# Excess refresh of stepwise temperature compensation

A DRAM in self-refresh can lower its refresh rate as it cools. If the rate is set in steps, from a sensor of finite accuracy, the array is refreshed more often than it needs. These notes derive the mean excess and its cost in power.

## 1. Premises and notation

The letter $e$ denotes the guard band; the exponential function is written $\exp$. The refresh rate is the number of complete passes over the array per unit time, the reciprocal of the refresh interval.

**P1. Needed rate.** The array has a single temperature $T$. The lowest rate that preserves its data is

$$r(T)=r_0\exp[a(T-T_0)],\qquad a>0,$$

where $r_0$ is the needed rate at a reference temperature $T_0$. The coefficient $a$ is constant over the controlled range, extended by $e$ at both ends. The needed rate doubles over the interval $\theta=(\ln 2)/a$.

**P2. Sensor.** The reading is $S=T+\delta$. The offset $\delta$ is fixed for a given device, is unknown to the controller, and obeys $|\delta|\le e$. Positive $\delta$ means that the sensor reads hot.

**P3. Steps.** The readings are divided into steps $S_k<S\le S_k+d$ of width $d$. Within step $k$ the controller holds one rate $R_k$, with no hysteresis or delay. It takes the lowest rate that is safe, where safe means $R_k\ge r(T)$ for every reading in the step and every allowed offset.

**P4. Occupation.** The temperature is treated as constant during each refresh interval. Over a long time the reading is distributed uniformly over the step, with density $1/d$. Angle brackets denote this time average.

**P5. Energy.** Each pass costs the same energy $E$, independent of temperature and rate. The refresh power at rate $R$ is $ER$; no other power is counted.

## 2. The programmed rate

By P2 and P3, the true temperature in step $k$ satisfies

$$T=S-\delta\le S_k+d+e.$$

Equality is reached when the reading is at the top of the step and the sensor reads cold by the full amount, $\delta=-e$. Since $r$ increases with $T$, this case needs the highest rate. That rate is necessary for this case and sufficient for all the others, so

$$R_k=r(S_k+d+e)=r_0\exp[a(S_k+d+e-T_0)].\tag{1}$$

Adjacent programmed rates stand in the fixed ratio $R_{k+1}/R_k=\exp(ad)$.

## 3. The ratio at one temperature

Define $\rho=R_k/r(T)$, the ratio of actual to needed rate. Insert (1) and $T=S-\delta$. The constants $r_0$ and $T_0$ cancel:

$$\rho=\exp[a(S_k+d+e-S+\delta)].$$

Let $u=S_k+d-S$ be the distance of the reading below the top of the step, so that $0\le u<d$. Then

$$\rho=\exp[a(e+\delta)]\,\exp(au).\tag{2}$$

Both factors are at least 1, because $e+\delta\ge0$ and $u\ge0$. The first comes from the sensor margin and the second from the step. Neither contains $k$, so $\rho$ runs through the same values in every step.

For a sensor that reads true, $\delta=0$, equation (2) gives

$$\exp(ae)\le\rho<\exp[a(e+d)].\tag{3}$$

P4's uniform distribution has not been used, so these bounds also hold for the mean under any other occupation of the step.

## 4. The mean ratio

By P4, $u$ is uniform between 0 and $d$. The sensor factor is constant and leaves the integral:

$$\langle\rho\rangle=\exp[a(e+\delta)]\,\frac1d\int_0^d\exp(au)\,du=\exp[a(e+\delta)]\,\frac{\exp(ad)-1}{ad}.\tag{4}$$

Write $M$ for the value at $\delta=0$. The controller keeps its guard band in this case too, since it does not know the offset. Under P1 to P4, for a sensor that reads true,

$$\boxed{M=\exp(ae)\,\frac{\exp(ad)-1}{ad}}\tag{5}$$

The mean fractional excess is $M-1$. It depends on the two dimensionless products $ae$ and $ad$ alone. For several steps of equal width, each uniformly occupied, the overall mean is a weighted average of equal numbers. It is therefore $M$, however the time is shared among the steps.

**Sensor offset.** By (4), a device with offset $\delta$ has the mean ratio $M\exp(a\delta)$, which lies between $M\exp(-ae)$ and $M\exp(ae)$. For a population of devices with offsets uniform on $[-e,e]$, each obeying P4, the population mean is

$$M_{\rm pop}=\frac{M}{2e}\int_{-e}^{e}\exp(a\delta)\,d\delta=M\,\frac{\sinh(ae)}{ae}.\tag{6}$$

From here on $\delta=0$ unless stated otherwise.

## 5. Dependence on step width and guard band

Put $x=ad$ and define the step factor

$$f(x)=\frac{\exp(x)-1}{x}=\int_0^1\exp(xs)\,ds.$$

The integrand increases with $x$ and tends to 1 as $x\to0$. Hence $M=\exp(ae)f(x)$ increases with $d$ and has the lower limit $\exp(ae)$. Finer steps cannot remove the excess due to the guard band.

**Centred form.** Taking $\exp(x/2)$ out of the numerator gives

$$M=\exp\!\left[a\left(e+\frac d2\right)\right]g,\qquad g=\frac{\sinh y}{y},\qquad y=\frac{ad}{2}.\tag{7}$$

To bound $g$, use its series $g=\sum_{m\ge0}y^{2m}/(2m+1)!$. The first term is 1 and the rest are positive, so $g>1$. Also

$$(2m+1)!=\prod_{j=1}^m 2j(2j+1)\ge\prod_{j=1}^m 6j=6^m\,m!,$$

so comparison term by term gives $g\le\exp(y^2/6)$. Taking the logarithm of (7),

$$0<\ln M-a\left(e+\frac d2\right)\le\frac{(ad)^2}{24}.\tag{8}$$

To first order in $ad$, the array is thus refreshed as though it were hotter by $e+d/2$. To that order, one kelvin of guard band costs as much as two kelvin of step width.

**Halving.** Since $\exp(x)-1=[\exp(x/2)-1][\exp(x/2)+1]$, equation (5) yields

$$\frac{M(d,e)}{M(d/2,e)}=\frac{1+\exp(ad/2)}{2},\qquad \frac{M(d,e)}{M(d,e/2)}=\exp(ae/2).\tag{9}$$

The first factor is the gain from doubling the number of steps. The second is the gain from a sensor with half the error bound. The first tends to 1 as $d\to0$, while the second does not depend on $d$.

## 6. Equal steps minimise the mean ratio

Let the reading be uniform over a range of width $W$, divided into $n$ steps of widths $d_k$ with $\sum_k d_k=W$. Step $k$ is occupied for the fraction $d_k/W$ of the time, and (5) applies to it with $d=d_k$. The overall mean is

$$M_{\rm tot}=\sum_k\frac{d_k}{W}\exp(ae)f(ad_k)=\frac{\exp(ae)}{aW}\sum_k[\exp(ad_k)-1].\tag{10}$$

Put $\bar d=W/n$. The exponential is strictly convex and lies above its tangent at $\bar d$:

$$\exp(ad_k)\ge\exp(a\bar d)\,[1+a(d_k-\bar d)].$$

On summing over $k$ the linear terms cancel, because $\sum_k(d_k-\bar d)=0$. Therefore

$$M_{\rm tot}\ge\frac{\exp(ae)}{aW}\,n\,[\exp(a\bar d)-1]=\exp(ae)f(a\bar d),$$

with equality if and only if all the widths equal $\bar d$.

## 7. Excess energy

By P5, the energy used over a long time is proportional to the mean rate. The ratio of actual to needed energy is therefore a ratio of means, $Q=R_k/\langle r\rangle$, whereas $M$ is the mean of a ratio.

From (2), $r=R_k\exp(-ae)\exp(-au)$. Averaging over $u$,

$$\langle r\rangle=R_k\exp(-ae)\,\frac{1-\exp(-ad)}{ad}.$$

Hence

$$Q=\exp(ae)\,\frac{ad}{1-\exp(-ad)}=\frac1g\exp\!\left[a\left(e+\frac d2\right)\right].\tag{11}$$

Comparison with (7) gives $M/Q=g^2>1$: the mean ratio of rates exceeds the ratio of energies.

Now take $n$ equal steps covering a uniformly occupied range from $T_L$ to $T_H=T_L+W$. A controller that followed $r(T)$ continuously would use the mean power

$$P_{\rm need}=\frac EW\int_{T_L}^{T_H}r(T)\,dT=E\,r(T_H)\,\frac{1-\exp(-aW)}{aW}.\tag{12}$$

In every step $R_k$ is $Q$ times that step's mean needed rate, with the same $Q$. Summing over the steps gives the actual mean power,

$$P=\frac En\sum_kR_k=Q\,P_{\rm need}.\tag{13}$$

## 8. Illustration: mobile self-refresh

A model mobile DRAM rests in self-refresh, with its temperature uniformly distributed between 25 °C and 45 °C. The following parameters are assumed, and all the results belong to this model:

- doubling interval $\theta$ = 10 K;
- sensor error bound and guard band $e$ = 2 K;
- needed refresh interval of 250 ms at 45 °C;
- energy per pass $E$ = 0.05 mJ.

Then $a$ = 0.0693 K$^{-1}$ and $W$ = 20 K. Four equal steps have $d$ = 5.0 K, so $ad$ = 0.347 and $ae$ = 0.139. Equation (1) gives the programmed intervals.

| Readings (°C) | Needed interval at top of step (ms) | Programmed interval $1/R_k$ (ms) |
|---|---|---|
| 25 to 30 | 707 | 616 |
| 30 to 35 | 500 | 435 |
| 35 to 40 | 354 | 308 |
| 40 to 45 | 250 | 218 |

By (3), the ratio $\rho$ falls from 1.62 at the bottom of each step to 1.15 at the top. The guard factor is $\exp(ae)$ = 1.149 and the step factor is $f(ad)$ = 1.195. Their product is

$M$ = 1.373,

a mean excess of 37.3 %. The bounds (8) place $M$ between 1.366 and 1.373. With a sensor offset, the mean ratio runs from 1.20 at $\delta=-e$ to 1.58 at $\delta=+e$. The population mean (6) is 1.377.

Equation (12) gives $P_{\rm need}$ = 0.108 mW. Equations (5), (11) and (13) give the dependence on the number of steps.

| Steps $n$ | $d$ (K) | Mean ratio $M$ | Energy ratio $Q$ | Power $P$ (mW) |
|---|---|---|---|---|
| 1 | 20.0 | 2.486 | 2.123 | 0.230 |
| 2 | 10.0 | 1.657 | 1.592 | 0.172 |
| 4 | 5.0 | 1.373 | 1.359 | 0.147 |
| 8 | 2.5 | 1.254 | 1.251 | 0.135 |
| $\infty$ | 0 | 1.149 | 1.149 | 0.124 |

Four steps save 36.0 % of the refresh power of a single step with the same guard band. By (9), going from four steps to eight divides $M$ by 1.095, and going from eight to sixteen divides it by 1.045. Halving the sensor error bound divides it by 1.072. At four steps, halving the step width therefore lowers $M$ more than halving the guard band; at eight steps, halving the guard band lowers it more.

The ratio of actual to needed refresh is plotted against the step width $d$, as the mean ratio $M$ and as the energy ratio $Q$, for $\theta$ = 10 K, $e$ = 2 K and a sensor that reads true. The first-order form $\exp[a(e+d/2)]$ lies between them, a factor $g$ below $M$ and a factor $g$ above $Q$, and is close to both at the four-step width of 5.0 K. As the steps narrow, all three curves fall to the guard factor $\exp(ae)$ = 1.149, an excess that finer steps cannot remove.

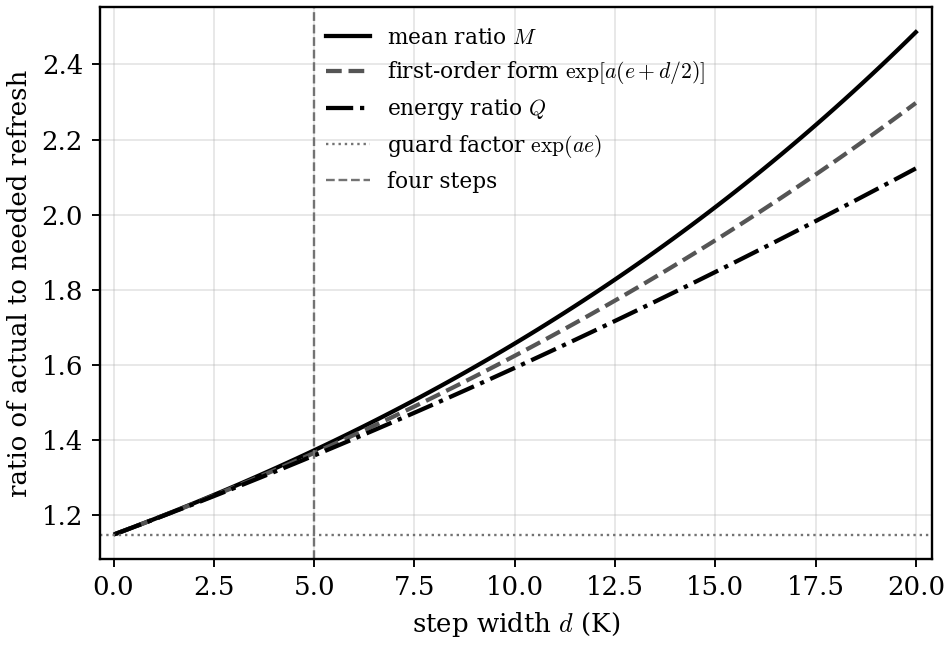

